# How deep can a hole be before silicon nitride no longer coats its bottom?

I deposit silicon nitride from SiH₂Cl₂ and NH₃ into round holes of diameter 100 nm and aspect ratio (depth over diameter) 40, at 1050 K and a total pressure of 30 Pa. My topography simulator needs the flux of SiH₂Cl₂ at the bottom relative to the mouth. How does this ratio follow from the sticking probability, and which sticking probability still gives a ratio of 0.95?

## Answer

With sticking probability $\eta$ and aspect ratio $A$, the ratio for small $\eta$ is

$$C=\frac{1}{\cosh\!\left(A\sqrt{3\eta}\right)} .$$

The five problems below derive it and apply it to your hole. They use these premises:

- Molecules collide with the walls and not with each other.
- At each hit a molecule sticks with constant probability $\eta\ll 1$. Otherwise it leaves unchanged, in a random direction that follows the cosine law and does not depend on how it arrived.
- The flow is steady, and the hole is a cylinder of fixed diameter $d$ and depth $L=Ad$, with $L\gg d$.
- NH₃ is in excess, so the growth rate is proportional to the SiH₂Cl₂ flux.

The coordinate $z$ runs from the mouth ($z=0$) to the floor ($z=L$). The flux $\Gamma(z)$ is the number of SiH₂Cl₂ molecules that hit the wall per area and time.

### Problem 1: How far does one flight carry a molecule along the hole?

Find the mean and the mean square of the axial displacement $h$ between two successive wall hits in a long cylinder.

**Solution.** Let $\beta$ be the angle between the flight direction and the hole axis. Let $\psi$ be the angle between the inward wall normal and the projection of the flight onto the cross-section. The direction has the component $\sin\beta\cos\psi$ along the normal, so the cosine law gives the probability

$$dP=\frac{\sin\beta\cos\psi}{\pi}\,\sin\beta\,d\beta\,d\psi,\qquad 0<\beta<\pi,\quad -\tfrac{\pi}{2}<\psi<\tfrac{\pi}{2}.$$

Its integral is 1. Seen along the axis, the flight is a chord of a circle that makes the angle $\psi$ with the diameter through its starting point. Its projected length is therefore $d\cos\psi$, and the axial displacement is

$$h=d\cos\psi\,\cot\beta .$$

Replacing $\beta$ by $\pi-\beta$ reverses the sign of $h$ and leaves $dP$ unchanged, so $\langle h\rangle=0$. The mean square is

$$\langle h^2\rangle=\frac{d^2}{\pi}\int_{-\pi/2}^{\pi/2}\cos^3\psi\,d\psi\int_0^{\pi}\cos^2\beta\,d\beta=\frac{d^2}{\pi}\cdot\frac43\cdot\frac{\pi}{2}=\frac{2d^2}{3}.$$

### Problem 2: Which equation does the flux obey?

Find the net flow $Q(z)$ of molecules through a cross-section, counted positive towards the floor. Then use conservation of molecules to obtain an equation for $\Gamma$.

**Solution.** Per unit length, $\pi d(1-\eta)\Gamma$ molecules leave the wall per time. To leading order in $\eta$ this is $\pi d\,\Gamma$. A flight with $h>0$ crosses the plane at $z$ if it starts between $z-h$ and $z$. For $h<0$ the same integral turns negative and counts the backward crossings. Hence

$$Q(z)=\pi d\left\langle\int_{z-h}^{z}\Gamma(z')\,dz'\right\rangle .$$

Let $\Gamma$ vary slowly over one diameter, and replace it by its tangent at $z$. The integral becomes $h\,\Gamma(z)-\tfrac12h^2\,\Gamma'(z)$, and with the averages from Problem 1

$$Q=-\frac{\pi d}{2}\langle h^2\rangle\,\Gamma'=-\frac{\pi d^3}{3}\,\Gamma' .$$

This is Knudsen diffusion. For a gas of density $n$ and mean speed $\bar v$ at uniform temperature, $\Gamma=n\bar v/4$. Dividing $Q$ by the area $\pi d^2/4$ then gives the flux density $-(d\bar v/3)\,n'$, so the diffusivity is $d\bar v/3$.

The wall removes $\pi d\,\eta\,\Gamma$ molecules per length and time, so $Q'=-\pi d\,\eta\,\Gamma$. Inserting $Q$ gives

$$\Gamma''=\frac{3\eta}{d^2}\,\Gamma .$$

The flux changes over the length $d/\sqrt{3\eta}$. Slow variation over one diameter therefore means $\sqrt{3\eta}\ll1$.

### Problem 3: What reaches the bottom?

Solve the equation for a floor that sticks with the same probability $\eta$ as the wall. Show that the floor loss drops out for small $\eta$.

**Solution.** Continue the slowly varying solution to both ends. At the mouth it takes the value $\Gamma(0)$, which is the reference flux. At the bottom, $\Gamma(L)$ is also the flux on the floor. The floor has the area $\pi d^2/4$, and the net flow into it must equal what sticks there:

$$-\frac{\pi d^3}{3}\,\Gamma'(L)=\frac{\pi d^2}{4}\,\eta\,\Gamma(L)\quad\Rightarrow\quad \Gamma'(L)=-\frac{3\eta}{4d}\,\Gamma(L).$$

With $\kappa=\sqrt{3\eta}/d$, the solution that meets this condition is

$$\Gamma(z)=\Gamma(L)\left[\cosh\kappa(L-z)+\frac{\sqrt{3\eta}}{4}\sinh\kappa(L-z)\right].$$

Set $z=0$ and write $\varphi=\kappa L=A\sqrt{3\eta}$. Then

$$C_{\rm floor}=\frac{\Gamma(L)}{\Gamma(0)}=\frac{1}{\cosh\varphi+\frac{\sqrt{3\eta}}{4}\sinh\varphi}.$$

The second term in the denominator is smaller than the first by the factor $\tfrac14\sqrt{3\eta}\,\tanh\varphi$. This factor is below $\tfrac14\sqrt{3\eta}$ at any depth and vanishes as $\eta\to0$. What remains is

$$C=\frac{1}{\cosh\!\left(A\sqrt{3\eta}\right)} .$$

### Problem 4: When is coverage lost?

Find the combination of $A$ and $\eta$ that controls $C$, its value at half coverage, and the largest $\eta$ that keeps a required $C$.

**Solution.** Since $\varphi^2=3\eta A^2$, the ratio depends on $\eta A^2$ alone. For small $\eta A^2$, the expansion $1/\cosh\varphi\approx1-\varphi^2/2$ gives

$$C\approx1-\tfrac32\eta A^2 .$$

For large $\varphi$ the ratio falls as $2e^{-\varphi}$. Between these limits, $C=\tfrac12$ requires $\cosh\varphi=2$, hence

$$\eta A^2=\frac{(\operatorname{arcosh}2)^2}{3},$$

which is 0.578. At $\eta A^2=1$ the ratio is 0.343. Coverage is thus lost when $\eta A^2$ is of order one. Solving for the sticking probability gives

$$\eta_{\max}=\frac13\left[\frac{\operatorname{arcosh}(1/C)}{A}\right]^2.$$

Doubling the depth at fixed diameter cuts the permitted sticking probability to a quarter.

### Problem 5: What does this mean for the nitride hole?

Check the premise of wall collisions for your conditions. Then compute the coverage for several sticking probabilities, and the largest one that meets your target.

**Solution.** Treat all gas molecules as equal hard spheres with an assumed collision diameter $\sigma$ of 0.5 nm, and take the stated pressure $p$ to hold throughout the hole. The mean free path is

$$\ell=\frac{k_BT}{\sqrt2\,\pi\sigma^2p}.$$

This is 109 times the depth of the hole, so in this model wall collisions dominate.

The sticking probabilities in the table are assumed values. The coverage is the ratio of growth rates at bottom and mouth before the film has changed the shape of the hole.

| $\eta$ (assumed) | $\eta A^2$ | $\varphi=A\sqrt{3\eta}$ | $C$ | $C_{\rm floor}$ |
|---|---|---|---|---|
| 10⁻⁵ | 0.0160 | 0.219 | 0.9765 | 0.9762 |
| 10⁻⁴ | 0.160 | 0.693 | 0.8002 | 0.7981 |
| 10⁻³ | 1.60 | 2.19 | 0.2209 | 0.2180 |

The largest $\sqrt{3\eta}$ in the table is 0.0548, which is the relative scale of the flux change over one diameter.

For your target of 0.95, the formula from Problem 4 gives

$$\eta_{\max}=\frac13\left[\frac{\operatorname{arcosh}(1/C)}{A}\right]^2,$$

with the value 2.17 × 10⁻⁵. Half coverage is reached at a sticking probability of 3.61 × 10⁻⁴.

Solving for $\eta_{\max}$ means finding where the ratio $C$, plotted against $\eta$ at your fixed aspect ratio of 40, falls to the target of 0.95; the vertical line marks this sticking probability. The curves for half and twice that aspect ratio have the same shape on the logarithmic axis, but they cross the target at four times and at a quarter of the marked value.

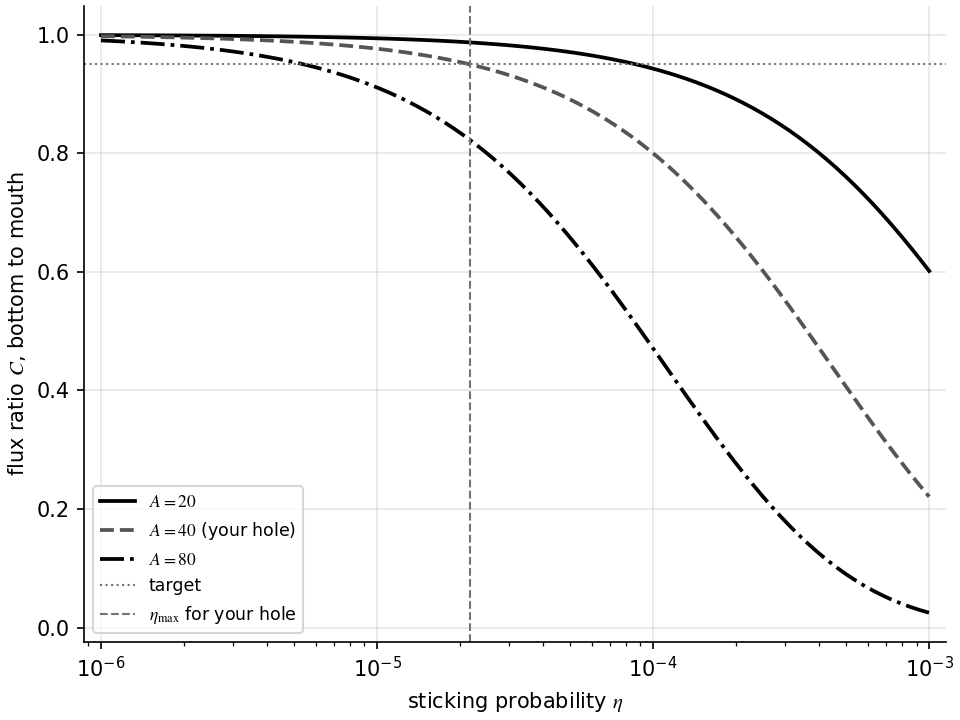

The same relation can be read the other way. If the sticking probability is the middle value of the table, 10⁻⁴, the target is met up to the aspect ratio

$$A_{\max}=\frac{\operatorname{arcosh}(1/C)}{\sqrt{3\eta}},$$

which is 18.7. Your hole exceeds that value, so in this model the target then requires a lower sticking probability or a smaller aspect ratio.